**Comment 1. On "the local Reynolds equation holds".** A freshly conditioned pad and a wafer face enclose a gap of height $h(\mathbf x)>0$, with $\mathbf x=(x_1,x_2)$ in the wafer plane. The premises on the flow are:

- The slurry is an incompressible Newtonian liquid of uniform viscosity $\mu$ that fills the gap and does not slip at the walls.
- Inertia is neglected, the pressure $p$ is uniform across the gap, and velocity gradients along the gap are neglected against those across it.
- Both walls are at rest and impermeable. Comment 2 lifts the condition of rest.

With $z$ measured across the gap, the momentum balance is $\mu\,\partial_z^2\mathbf u=\nabla p$ with $\mathbf u=0$ at $z=0$ and $z=h$. Two integrations give
$$\mathbf u=-\frac{z(h-z)}{2\mu}\nabla p .$$
Integration over $z$ gives the volume flux per unit width,
$$\mathbf q=\int_0^h\mathbf u\,dz=-k\nabla p,\qquad k=\frac{h^3}{12\mu},\qquad \nabla\cdot\mathbf q=0 .$$
The last equation is conservation of volume. The problem is therefore two-dimensional conduction with local conductance $k(\mathbf x)$.

**Comment 2. On the sliding wafer.** If the wafer slides with velocity $\mathbf U$ over a pad at rest, the flux becomes $\mathbf q=-k\nabla p+\mathbf U h/2$ and volume conservation reads $\nabla\cdot\mathbf q=-\partial_t h$. Take two states with the same $h$, $\mathbf U$ and $\partial_t h$ but different mean pressure gradients. In the difference of their equations the terms in $\mathbf U$ and $\partial_t h$ cancel, which leaves the equations of Comment 1. The response of the mean flux to the mean pressure gradient is thus the same with and without sliding, and this response is what the pressure-flow factor measures.

**Comment 3. On "lognormal field".** A lognormal histogram of gap heights is a statement about one point at a time. The derivation here assumes more: $\ln h$ is taken to be a Gaussian random field, so that its values at any set of points are jointly Gaussian. Such a field is fixed by its mean and covariance.

Since a logarithm needs a pure number, choose a reference length $\ell$ and write
$$m=\langle\ln(h/\ell)\rangle,\qquad h_0=\ell e^{m},\qquad k_0=\frac{h_0^3}{12\mu}.$$
Angle brackets are averages over the ensemble of gaps. A change of $\ell$ shifts $m$ and leaves $h_0$ unchanged. The shorthand $\exp(3\langle\ln h\rangle)$ means $h_0^3$. The length $h_0$ is both the geometric mean and the median of the gap.

The premises on the statistics are:

- $\ln(h/\ell)$ is Gaussian with constant mean $m$, variance $v$, and a covariance $C$ that depends on the distance between two points alone.
- The plane is approached through square periodic cells of side $L$. In each cell $\ln(h/\ell)$ is a smooth periodic Gaussian field with mean $m$, variance $v$ and a covariance $C_L$ that depends on the separation vector, is unchanged by a quarter turn, and tends to $C$ as $L\to\infty$.
- The cell conductance tensor $A_L$, defined in Comment 4, converges in probability to a deterministic positive definite tensor $A$ as $L\to\infty$. This limit is the effective conductance of the gap.

The third premise is self-averaging: a large enough piece of gap represents the ensemble.

**Comment 4. On "effective conductance".** Fix one realisation in one cell, and let an overbar denote the average over the cell. Impose a mean driving field $\mathbf G$, which is minus the mean pressure gradient. The local driving field is
$$\mathbf e=-\nabla p=\mathbf G-\nabla\pi,\qquad \pi\ \text{periodic},\qquad \nabla\cdot(k\mathbf e)=0 .$$
On the cell, $k$ is smooth and lies between two positive constants. The standard existence theorem for elliptic equations then gives a smooth $\pi$, unique up to an additive constant. Because the equation is linear, the mean flux is linear in $\mathbf G$:
$$\overline{\mathbf q}=A_L\mathbf G .$$

This tensor is symmetric and positive definite. To see it, let $\mathbf e_1,\mathbf e_2$ be the fields driven by $\mathbf G_1,\mathbf G_2$, with $\mathbf e_1=\mathbf G_1-\nabla\pi_1$. Since $\nabla\cdot\mathbf q_2=0$,
$$\overline{\nabla\pi_1\cdot\mathbf q_2}=\overline{\nabla\cdot(\pi_1\mathbf q_2)}=0,$$
where the last average vanishes by periodicity. Hence
$$\mathbf G_1\cdot A_L\mathbf G_2=\overline{\mathbf e_1\cdot\mathbf q_2}=\overline{k\,\mathbf e_1\cdot\mathbf e_2}.$$
The right side is symmetric in the labels 1 and 2. For equal labels it is positive unless $\mathbf e$ vanishes everywhere, which would require $\mathbf G=0$. So $A_L$ has an inverse.

**Comment 5. On "duality gives".** Let $\mathcal R$ be the quarter turn,
$$\mathcal R=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad \mathcal R\mathbf a=(-a_2,a_1).$$
In two dimensions it exchanges the two differential conditions. With $\operatorname{curl}\mathbf a=\partial_1a_2-\partial_2a_1$,
$$\operatorname{curl}(\mathcal R\mathbf q)=\partial_1q_1+\partial_2q_2=\nabla\cdot\mathbf q=0,$$
$$\nabla\cdot(\mathcal R\mathbf e)=-\partial_1e_2+\partial_2e_1=-\operatorname{curl}\mathbf e=0 .$$
Define the new fields
$$\mathbf e'=\frac{1}{k_0}\mathcal R\mathbf q,\qquad \mathbf q'=k_0\mathcal R\mathbf e .$$
The first is periodic and curl-free, so it is a constant minus the gradient of a periodic function, as a driving field must be. The second is periodic and divergence-free, as a flux must be. Inserting $\mathbf e=\mathbf q/k$ gives the law that connects them:
$$\mathbf q'=\frac{k_0}{k}\mathcal R\mathbf q=k'\mathbf e',\qquad k'=\frac{k_0^2}{k}.$$
They therefore solve the flow problem in another gap. From $k'=h'^3/(12\mu)$ its height is
$$h'=\frac{h_0^2}{h}.$$
Wide places have become narrow and narrow places wide, by reciprocal factors about $h_0$.

Now average. The means are $\overline{\mathbf e'}=\mathcal RA_L\mathbf G/k_0$ and $\overline{\mathbf q'}=k_0\mathcal R\mathbf G$. The tensor $A_L'$ of the dual gap satisfies $\overline{\mathbf q'}=A_L'\overline{\mathbf e'}$ for every $\mathbf G$, so
$$A_L'\,\mathcal RA_L=k_0^2\,\mathcal R,\qquad A_L'=k_0^2\,\mathcal RA_L^{-1}\mathcal R^{T}.$$
Taking determinants of these $2\times2$ matrices, with $\det\mathcal R=1$,
$$\det A_L\,\det A_L'=k_0^4 .$$
This holds for each realisation and each cell size. No statistics have entered yet.

**Comment 6. On the step from two gaps to one.** Duality relates the conductances of two different gaps. It fixes a single conductance if the two gaps are statistically the same, and this is where the Gaussian premise acts. The dual gap has
$$\ln\frac{h'}{\ell}=2m-\ln\frac{h}{\ell}.$$
This field is Gaussian. Its mean is $2m-m=m$. Its covariance is $C_L$, because a change of sign of the fluctuation leaves products of two fluctuations unchanged. Mean and covariance fix a Gaussian field, so $h'$ and $h$ have the same joint law. Consequently $\det A_L'$ and $\det A_L$ have the same distribution.

Set
$$X_L=\ln\frac{\det A_L}{k_0^2}.$$
Comment 5 gives $X_L'=-X_L$ for the dual gap, and the equality of laws says that $X_L'$ is distributed as $X_L$. Hence $X_L$ is distributed symmetrically about zero, at every $L$.

By the self-averaging premise, $X_L$ converges in probability to the constant $c=\ln(\det A/k_0^2)$. Suppose $c>0$. Then $P(X_L>c/2)\to1$. By symmetry $P(X_L<-c/2)$ has the same value and tends to 1 as well. The two events exclude each other, so their probabilities cannot sum to more than 1. This is a contradiction. The case $c<0$ is excluded in the same way, so $c=0$ and
$$\det A=k_0^2 .$$

**Comment 7. On "isotropic".** Turning a gap by a quarter turn changes its tensor to $\mathcal RA_L\mathcal R^T$. The turned gap has the same law as the original, because $C_L$ is unchanged by the turn. The deterministic limits therefore agree:
$$\begin{pmatrix}A_{11}&A_{12}\\A_{12}&A_{22}\end{pmatrix}=\mathcal RA\mathcal R^T=\begin{pmatrix}A_{22}&-A_{12}\\-A_{12}&A_{11}\end{pmatrix}.$$
So $A_{12}=0$ and $A_{11}=A_{22}=k_{\rm eff}$. With $\det A=k_{\rm eff}^2=k_0^2$ and $k_{\rm eff}>0$,
$$\boxed{k_{\rm eff}=k_0=\frac{h_0^3}{12\mu}=\frac{\exp(3\langle\ln h\rangle)}{12\mu}}$$
with the shorthand of Comment 3. A uniform gap of height $h_0$ has the same conductance. The correlation length and the shape of $C$ have dropped out.

**Comment 8. On "relative to the mean gap cubed".** The pressure-flow factor $\phi$ compares the effective conductance with that of a uniform gap whose height is the arithmetic mean:
$$\phi=\frac{k_{\rm eff}}{\langle h\rangle^3/(12\mu)}=\frac{h_0^3}{\langle h\rangle^3}.$$
Write $h=h_0e^{\sqrt v\,\zeta}$ with $\zeta$ a standard normal variable. Completing the square in the exponent gives, for any power $n$,
$$\langle h^n\rangle=h_0^n\int_{-\infty}^{\infty}\frac{e^{n\sqrt v\,\zeta-\zeta^2/2}}{\sqrt{2\pi}}\,d\zeta=h_0^n\,e^{n^2v/2}.$$
For $n=1$ this is $\langle h\rangle=h_0e^{v/2}$, and therefore
$$\boxed{\phi=e^{-3v/2}}$$
The variance $v$ belongs to $\ln h$, not to $h$. In terms of the relative standard deviation $s$ of the gap itself, $1+s^2=\langle h^2\rangle/\langle h\rangle^2=e^{v}$, so that
$$\phi=(1+s^2)^{-3/2}.$$

**Comment 9. On what each premise contributes.** A periodic gap without randomness separates the two halves of the result. Take
$$h=h_0\exp\{a[\cos(2\pi x_1/L)+\cos(2\pi x_2/L)]\}.$$
A shift by $L/2$ along both axes reverses the sign of the exponent, so the dual gap $h_0^2/h$ is the same gap displaced. Displacement leaves the cell tensor unchanged, and Comment 5 gives $\det A_L=k_0^2$. The pattern is also unchanged by a quarter turn, so $A_L=k_0$ times the unit matrix. The conductance is again $k_0$, although this gap is not lognormal. Its mean height is $h_0I_0(a)^2$, where
$$I_0(a)=\frac1{2\pi}\int_0^{2\pi}e^{a\cos\theta}\,d\theta$$
is the modified Bessel function. Its flow factor is therefore $I_0(a)^{-6}$. Duality supplies $k_0$, and the lognormal distribution supplies the exponent $-3v/2$ through $\langle h\rangle$.

**Comment 10. On grooved extremes.** Let the same lognormal heights vary along one direction alone, and let averages over a long length equal ensemble averages.

- Flow across the ridges has a constant flux $q$ along the direction of variation. The mean driving field is $q\langle1/k\rangle$, so the conductance is $1/\langle1/k\rangle$. With $n=-3$ in the moment formula, the flow factor is $\phi_\perp=e^{-9v/2}e^{-3v/2}=e^{-6v}$.
- Flow along the ridges has a uniform driving field. The conductance is $\langle k\rangle$. With $n=3$, the flow factor is $\phi_\parallel=e^{9v/2}e^{-3v/2}=e^{3v}$.

Their product is $e^{-3v}=\phi^2$. The isotropic factor is the geometric mean of the two grooved ones. The directions differ even in the sign of the effect: at equal mean gap, variation raises the flow along ridges and lowers it across them.

How does the pressure-flow factor change with the variance $v$ when the same lognormal heights form an isotropic pattern or ridges? The plot shows $\phi$, $\phi_\parallel$ and $\phi_\perp$ on a logarithmic scale, each relative to a uniform gap at the same mean height. All three start from 1 at $v=0$ and separate as $v$ grows, with the isotropic factor always midway between the grooved ones and, like $\phi_\perp$, below the uniform gap.

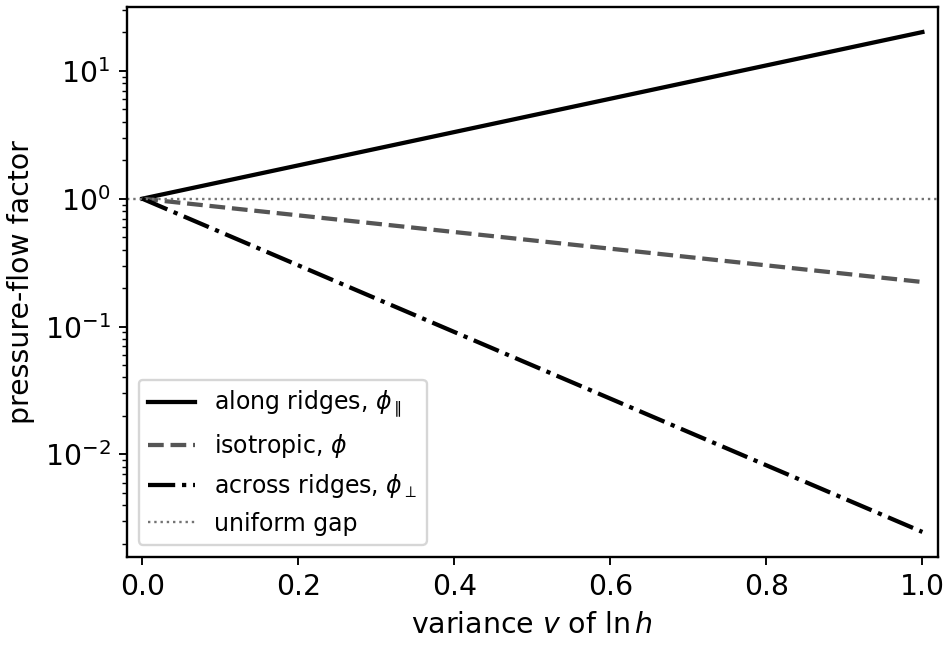

**Comment 11. A worked case: a freshly conditioned pad with a broad gap distribution.** Consider a model pad that satisfies the premises above. Its assumed parameters are a mean gap $\langle h\rangle=$ 25 µm, a variance $v=$ 0.5 of $\ln h$, and a slurry viscosity $\mu=$ 0.0015 Pa s. The imposed mean pressure gradient has magnitude $G=$ 50000 Pa/m.

The relative standard deviation of the gap is $s=\sqrt{e^v-1}=$ 0.805. The geometric mean gap is
$$h_0=\langle h\rangle e^{-v/2},$$
which equals 19.5 µm. The pressure-flow factor is $\phi=e^{-3v/2}=$ 0.472.

A uniform gap at the mean height would carry $\langle h\rangle^3G/(12\mu)=$ 0.0434 mm²/s per unit width. The model pad carries
$$q=\phi\,\frac{\langle h\rangle^3G}{12\mu},$$
which equals 0.0205 mm²/s. This is less than half the flux of the uniform gap. Direct use of $h_0^3G/(12\mu)$ gives the same value.

For ridges with the same height distribution, the factors would be $\phi_\perp=$ 0.0498 across and $\phi_\parallel=$ 4.48 along. The square root of their product returns $\phi=$ 0.472.